Premises

I take a weightless liquid zone of length L, held between the flat ends of two coaxial solid rods of radius R. The liquid is incompressible and viscous, with uniform density ρ and uniform surface tension γ, and its volume is πR²L. Its edges are pinned to the rims of the rods, it does not slip on the end faces, and nothing melts or freezes. Both rods are driven at the same constant angular velocity Ω, and the undisturbed liquid turns with them as a solid body. The surrounding gas exerts a uniform pressure and no other force, and no electromagnetic force acts. I define two pure numbers,

W = ρΩ²R³/γ,  Λ = L/R.

I work in the frame that turns with the rods. There the surface energy and the centrifugal potential energy add up to

E = γA − ½IΩ²,

where A is the free area and I is the moment of inertia of the liquid about the rod axis. In this frame the Coriolis force does no work, the end faces are at rest, the gas does no net work at fixed volume, and viscosity dissipates energy. The sum of E and the kinetic energy therefore cannot rise, and a shape released from rest with E below the cylinder's value cannot return to the cylinder.

I call the cylinder stable if the second-order change of E is positive for every allowed disturbance, and unstable if it is negative for at least one.

The energy to second order

With x = z/L running from 0 to 1 along the axis and θ the azimuth, I write the surface as

r² = R²[1 + 2f(x, θ)],

with f smooth and small, so that r ≈ R(1 + f). Angle brackets denote the average over x and θ, and the subscripts x and θ denote derivatives. The volume is πL⟨r²⟩ = πR²L(1 + 2⟨f⟩). The allowed disturbances are thus those with

⟨f⟩ = 0,  f(0, θ) = f(1, θ) = 0.  (1)

The area element is √[r² + (∂r/∂θ)² + r²(∂r/∂z)²] dθ dz, and I = (πρL/2)⟨r⁴⟩. In units of E₀ = 2πRLγ the energy is then

E/E₀ = ⟨√[1 + 2f + f_θ²/(1 + 2f) + f_x²/Λ²]⟩ − (W/8)⟨(1 + 2f)²⟩.

To second order the square root equals 1 + f − ½f² + ½f_θ² + ½f_x²/Λ². The terms linear in f vanish by (1), so the cylinder is an equilibrium for every W. The second-order change of energy is

ΔE/E₀ = ½⟨f_x²/Λ² + f_θ² − (1 + W)f²⟩.  (2)

A model with two shapes

I keep two amplitudes, a and b:

f = a sin 2πx + b sin πx cos θ.  (3)

The first shape is axisymmetric: one half of the zone swells and the other half narrows by the same volume. The axisymmetric half wave sin πx is excluded, because its mean is 2/π and it violates (1).

The second shape is the sideways mode. To first order it shifts each circular cross-section off the axis by Rb sin πx, so the zone bows outward and the bow turns with the rods. Here the half wave is allowed, because cos θ averages to zero.

On inserting (3) into (2), the terms in ab vanish in the average over θ. The remaining averages are

⟨f²⟩ = a²/2 + b²/4,
⟨f_θ²⟩ = b²/4,
⟨f_x²⟩ = 4π²a²/2 + π²b²/4.

The energy is therefore diagonal:

ΔE/E₀ = κ_a a²/4 + κ_b b²/8,

κ_a = 4π²/Λ² − 1 − W,  κ_b = π²/Λ² − W.  (4)

In κ_b the contribution +1 from f_θ² has cancelled the −1 from the expansion of the area. Without rotation the sideways stiffness κ_b is thus positive at every length, while κ_a changes sign at L = 2πR. Rotation lowers both stiffnesses by the same amount W.

Setting each stiffness to zero gives two lengths,

L_a = 2πR/√(1 + W),  L_b = πR/√W,

and the model is stable when

L < min(L_a, L_b).  (5)

Their ratio obeys (L_b/L_a)² = (1 + W)/(4W), which falls steadily with W and equals 1 at

W = 1/3,  Λ = π√3.

For W < 1/3 the axisymmetric shape sets the limit, and for W > 1/3 the sideways shape does.

If I fix the length instead, with Λ < 2π, and raise the rotation rate, stability ends at

W_c = min(4π²/Λ² − 1, π²/Λ²),  Ω_c = √[γW_c/(ρR³)].  (6)

The difference κ_a − κ_b = 3π²/Λ² − 1 does not contain W. A zone shorter than π√3 R therefore loses stability sideways first, and a longer one loses it first in the axisymmetric shape.

Comparison with all disturbances

Both shapes in (3) are allowed disturbances, so the full zone is unstable wherever the model is. For the converse I expand a general allowed f as

f = g₀(x) + Σ [g_m(x) cos mθ + h_m(x) sin mθ],

with the sum over m = 1, 2, 3, … The terms are orthogonal in θ and contribute separately to (2).

For m ≥ 1 the volume condition holds automatically, and pinning lets me expand g_m and h_m in sin nπx with n = 1, 2, 3, … Each term adds to ΔE/E₀ one half of its mean square times the stiffness

κ_mn = n²π²/Λ² + m² − 1 − W.

The smallest of these belongs to m = n = 1 and is κ_b.

For m = 0, condition (1) says that g₀ has zero mean and equal values at the two ends. These are the conditions of Wirtinger's inequality, which gives ⟨(dg₀/dx)²⟩ ≥ 4π²⟨g₀²⟩, with equality for combinations of sin 2πx and cos 2πx. Pinning removes the cosine. The smallest axisymmetric stiffness is therefore κ_a, and its shape is the first term of (3).

Adding the two bounds, I obtain for every allowed disturbance

ΔE/E₀ ≥ ½κ_a⟨g₀²⟩ + ½κ_b⟨(f − g₀)²⟩,

with equality for the model (3). If κ_a and κ_b are both positive, every nonzero disturbance raises the energy. Condition (5) and the crossover at W = 1/3 thus hold unchanged for the full zone, under the stated premises and for small disturbances. At L = min(L_a, L_b) the lowest second-order change is zero and decides nothing.

I check the two minima with a basis that contains no sines, the polynomials Pⱼ₊₂(2x − 1) − Pⱼ(2x − 1), where Pⱼ is the Legendre polynomial of degree j. All of them vanish at both ends, and those with j ≥ 1 have zero mean. Minimising ⟨(dg/dx)²⟩/⟨g²⟩ over their combinations g gives 39.4784 for j = 1 to 8, against 4π² = 39.4784. For j = 0 to 7, without the volume condition, it gives 9.86960, against π² = 9.86960.

Numbers for a zone in orbit

I take a weightless silicon zone of diameter 40 mm, so R = 20 mm, turning at 60 rpm, so Ω = 6.28 rad/s. I represent the melt by a model liquid with an assumed density of 2500 kg/m³ and an assumed surface tension of 0.75 N/m. The following results belong to that model liquid:

W = 1.05,  L_a = 87.7 mm,  L_b = 61.2 mm.

Since W exceeds 1/3, the sideways mode sets the limit. The greatest stable length is 0.49 times its value without rotation, 2πR = 126 mm. The two limits cross at 33.8 rpm and a length of 109 mm.

For three chosen lengths, (4) gives the stiffnesses at 60 rpm and (6) gives the limiting rate.

L = 50 mm: κ_a = 4.26 and κ_b = 0.526. The zone is stable, and it stays so up to 73.5 rpm, where the sideways stiffness vanishes.

L = 70 mm: κ_a = 1.17 and κ_b = −0.247. The zone resists every axisymmetric disturbance but is unstable sideways. Stability requires a rate below 52.5 rpm.

L = 120 mm: κ_a = −0.956 and κ_b = −0.779. Both shapes lower the energy. Stability requires a rate below 18.2 rpm, and at this length the axisymmetric shape sets that limit.

The rotation rate shortens both limiting lengths, L_a and L_b, which I plot against it for the model liquid at R = 20 mm. The zone is stable below the lower curve, which is L_a up to 33.8 rpm and L_b beyond. Of the three chosen zones at 60 rpm, the shortest lies below both curves, the middle one between them and the longest above both.

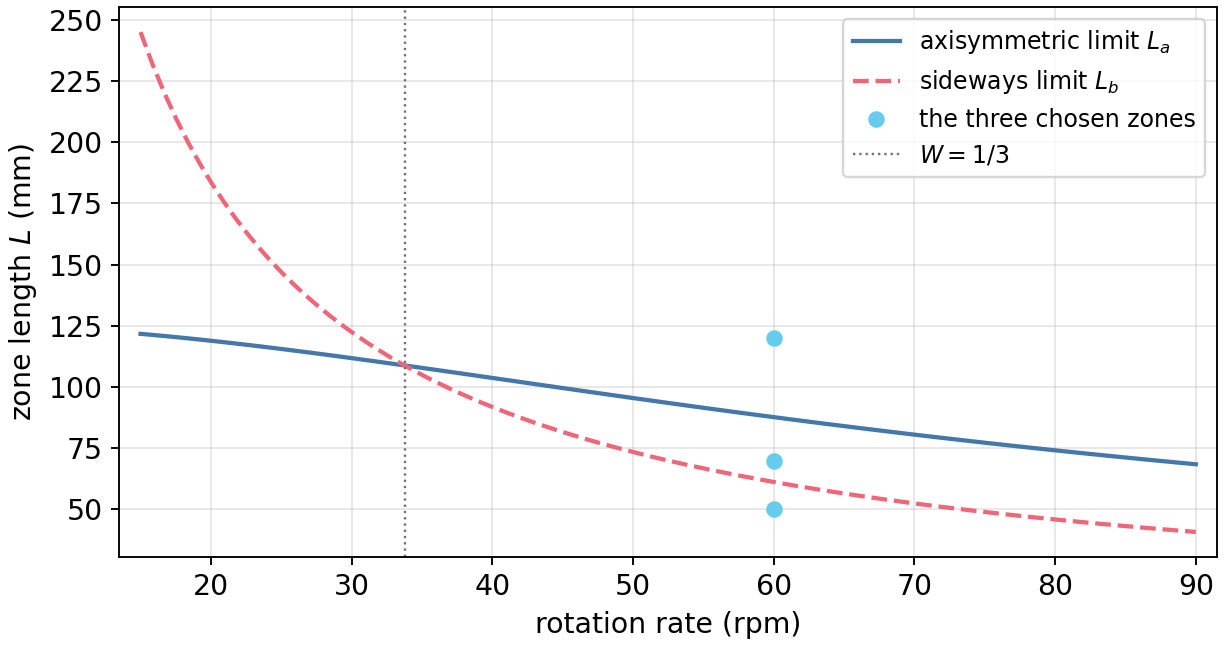

The two assumed parameters enter through their ratio alone, and the sideways limit can be written

L_b = (π/Ω)√[γ/(ρR)].

At the given radius and rate this is the lesser length for any liquid with γ/ρ below 3Ω²R³ = 947 cm³/s², and the model liquid has γ/ρ = 300 cm³/s². Within that range, doubling the rotation rate halves the greatest stable length.